\section*{Notes: the constant energy denominator behind the indirect-exciton edge}

Phonon-assisted creation of the 1s exciton gives, just above onset,
\begin{equation}
\alpha_\pm \propto \frac{|F(0)|^2}{\Delta^2}\left(n+\tfrac12\pm\tfrac12\right)(2M)^{3/2}\left(\hbar\omega-E_g+E_b\mp E_p\right)^{1/2},
\qquad |F(0)|^2=\frac{1}{\pi a^3}.
\end{equation}
The upper sign is phonon emission and the lower sign absorption. $E_g$ is the indirect gap, $E_b$ the exciton binding energy, $E_p$ the phonon energy, $n$ its Bose occupation, $M=m_e+m_h$ the exciton mass and $a$ its Bohr radius. $\Delta$ is the energy by which the virtual intermediate state misses the photon energy. The assumption I want to drop is that $\Delta$ is one number, the same for every relative momentum in the exciton.

\subsection*{Where it enters}

My premises are isotropic parabolic bands, constant optical and phonon vertices, and a single path: the photon makes a pair at the direct gap $E_d$, then the phonon moves the electron to the valley. The square root comes from the density of exciton states. With $x$ the kinetic energy of the exciton,
\begin{equation}
\int\!\frac{d^3K}{(2\pi)^3}\,\delta\!\left(x-\frac{\hbar^2K^2}{2M}\right)=\frac{(2M)^{3/2}x^{1/2}}{4\pi^2\hbar^3}.
\end{equation}
The assumption sits in the other factor, the amplitude. A constant optical vertex creates the pair at relative distance $r=0$. At onset $K=0$, and the phonon leaves the relative wave function unchanged. So the amplitude is proportional to
\begin{equation}
A=\langle F|\,(\Delta+h_i)^{-1}\,|r=0\rangle,\qquad
h_i=-\frac{\hbar^2\nabla^2}{2\mu_i}-\frac{e^2}{4\pi\varepsilon_0\varepsilon r},
\end{equation}
where $\mu_i$ is the reduced mass of the intermediate pair, $F=e^{-r/a}/\sqrt{\pi a^3}$, and at the onset
\begin{equation}
\Delta=E_d-\left(E_g-E_b\pm E_p\right).
\end{equation}
I use the same $\varepsilon$ for the intermediate pair and the final exciton. Deleting $h_i$ gives $A=F(0)/\Delta$, which is the factor in the edge formula.

\subsection*{Keeping $h_i$}

Let $\mu$ be the reduced mass of the final exciton, so $E_b=\hbar^2/2\mu a^2$, and let $\rho=\mu_i/\mu$. I measure length in $\lambda=\hbar/\sqrt{2\mu_i\Delta}$ and define
\begin{equation}
s=\frac r\lambda,\qquad
\kappa=\frac{\lambda}{a}=\sqrt{\frac{E_b}{\rho\Delta}},\qquad
\nu=\rho\kappa=\sqrt{\frac{\rho E_b}{\Delta}}.
\end{equation}
Here $\nu$ is $\lambda$ divided by the Bohr radius of the intermediate pair. I need $\nu<1$, which puts the photon energy below the lowest bound level of that pair. Writing the Green function as $g(s)/(4\pi\lambda^2\Delta\,r)$, I get
\begin{equation}
g''=\left(1-\frac{2\nu}{s}\right)g,\quad g(0)=1,\quad g(\infty)=0,
\qquad A=\frac{F(0)}{\Delta}\,J,\quad J=\int_0^\infty s\,e^{-\kappa s}g\,ds.
\end{equation}
The function $f=s\,e^{-\kappa s}$ obeys a similar equation, $f''=(\kappa^2-2\kappa/s)f$. I integrate $fg''-gf''$ over $s$. The boundary terms leave $g(0)f'(0)=1$, hence
\begin{equation}
(1-\kappa^2)\,J=1+2(\nu-\kappa)\,L,\qquad L=\int_0^\infty e^{-\kappa s}g\,ds .
\end{equation}
For small $\kappa$ and $\nu$ the function $g$ tends to $e^{-s}$ and $L$ tends to 1. The first correction to the amplitude is therefore $2(\nu-\kappa)$. The onset strength is multiplied by
\begin{equation}
S=J^2\simeq 1+4\sqrt{\frac{E_b}{\Delta}}\left(\sqrt\rho-\frac{1}{\sqrt\rho}\right).
\end{equation}
The correction goes as the square root of $E_b/\Delta$, and its sign is that of $\mu_i-\mu$. Replacing $\rho$ by $1/\rho$ at fixed $\Delta$ reverses it.

\subsection*{A trap I want on record}

If I keep the kinetic energy in $h_i$ but drop the attraction, then $g=e^{-s}$ and $J=(1+\kappa)^{-2}$. That gives a first correction $-2\kappa$ for every mass ratio. At $\rho=1$ this is wrong even in sign. There $F$ is an eigenfunction of $h_i$ with energy $-E_b$, so
\begin{equation}
J=\frac{1}{1-E_b/\Delta},
\end{equation}
and the term of order $\sqrt{E_b/\Delta}$ is gone. The attraction in the virtual state has to be kept together with its kinetic energy.

\subsection*{A form for all orders}

To check the expansion I use
\begin{equation}
g(s)=2s\,e^{-s}\int_0^\infty e^{-2st}\left(\frac{1+t}{t}\right)^{\nu}dt .
\end{equation}
Inserting this in the equation for $g$ turns the integrand into a total derivative in $t$, whose end values vanish for $\nu<1$. Doing the $s$ integrals first and then setting $u=t/(1+t)$ gives
\begin{equation}
J=4\int_0^1\frac{u^{-\nu}(1-u)\,du}{\left[1+\kappa+(1-\kappa)u\right]^3},\qquad
L=2\int_0^1\frac{u^{-\nu}\,du}{\left[1+\kappa+(1-\kappa)u\right]^2}.
\end{equation}

\subsection*{Size for silicon parameters at 2 K}

I take $E_b=14.7$ meV. The compiled gaps are $E_g=1.12$ eV (300 K; Wing 2021) and $E_d=3.35$ eV (temperature not stated; Tiago 2004). I use both as model inputs at 2 K. The phonon energies at the valley are assumed: 20 meV for TA and 60 meV for TO. The mass ratio is also assumed, $\rho=0.5$, so the numbers below belong to this model.

For the TA phonon $E_p/k_BT$ is 116. The occupation factors of absorption and emission stand in the ratio $n/(n+1)=e^{-E_p/k_BT}$, so I evaluate the two emission onsets. The last two rows of the table vary $\rho$ for the TA onset.

\begin{center}
\begin{tabular}{lccccc}
Onset & $\rho$ & $\Delta$ (eV) & $\kappa$ & $S$, first order & $S$, all orders \\ \hline
TA & 0.5 & 2.22 & 0.115 & 0.770 & 0.811 \\
TO & 0.5 & 2.18 & 0.116 & 0.768 & 0.809 \\
TA & 1 & 2.22 & 0.0813 & 1 & 1.01 \\
TA & 2 & 2.22 & 0.0575 & 1.23 & 1.28
\end{tabular}
\end{center}

At the assumed $\rho=0.5$ the first correction lowers the TA onset strength by 23.0\,\%, and the full integral lowers it by 18.9\,\%. The first order thus overstates the loss here. For $\rho=2$ the strength rises instead, and the first order understates the gain. The small parameter $E_b/\Delta$ is 0.661\,\%, but its square root is what enters.

The free-pair shortcut would give a loss of 26.8\,\% at $\rho=1$, where the correct result is a gain of 1.33\,\%.

Keeping the attraction in $h_i$ together with its kinetic energy is what lets the correction change sign with the mass ratio. The plot shows this for the TA onset, with $S$ against $\rho$ at fixed $E_b=14.7$ meV and $\Delta=2.22$ eV. The all-orders curve crosses 1 just below $\rho=1$ and runs above the first-order one, while the free-pair curve stays below 1 over the whole range.

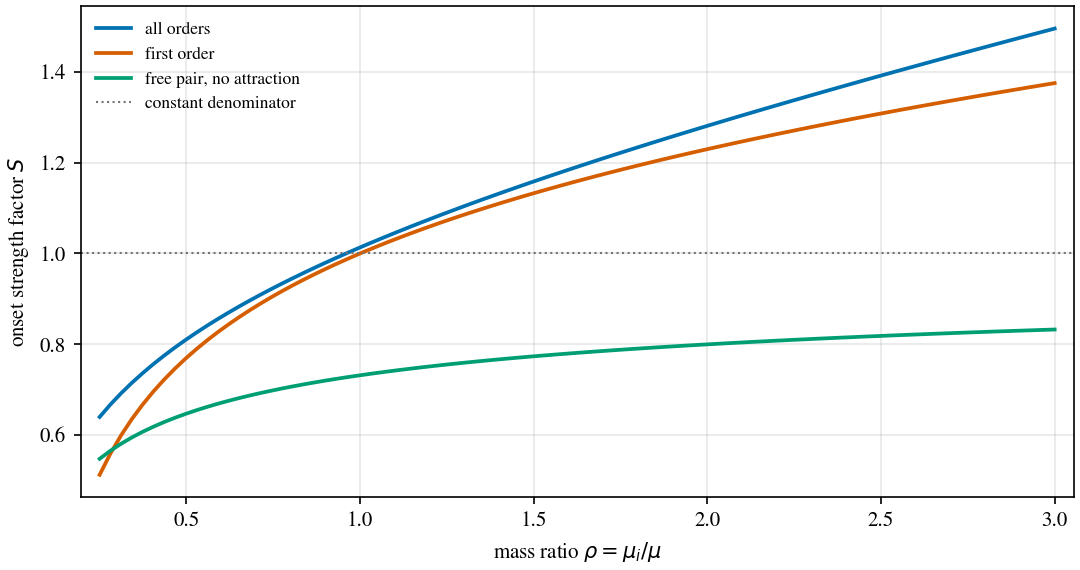

The mixed temperatures of the two gaps matter little for this estimate. The first correction scales as $\Delta^{-1/2}$, so an assumed shift of 0.1 eV in $\Delta$ changes it by a fraction $\delta\Delta/2\Delta$, or 2.25\,\% of itself.

\subsection*{What changes in the reading of an edge}

The onset energies and the exponent $1/2$ stay as they were, since $S$ multiplies the strength at $K=0$. The ratio of the TO to the TA strength changes by 0.17\,\%, because both phonons use the same intermediate band in this model and their $\Delta$ are close.

An absolute strength is another matter. If I knew all the vertices and read $a$ from $|F(0)|^2=1/\pi a^3$ without $S$, I would obtain $a\,S^{-1/3}$. For the TA onset at $\rho=0.5$ that radius is too large by 7.24\,\%.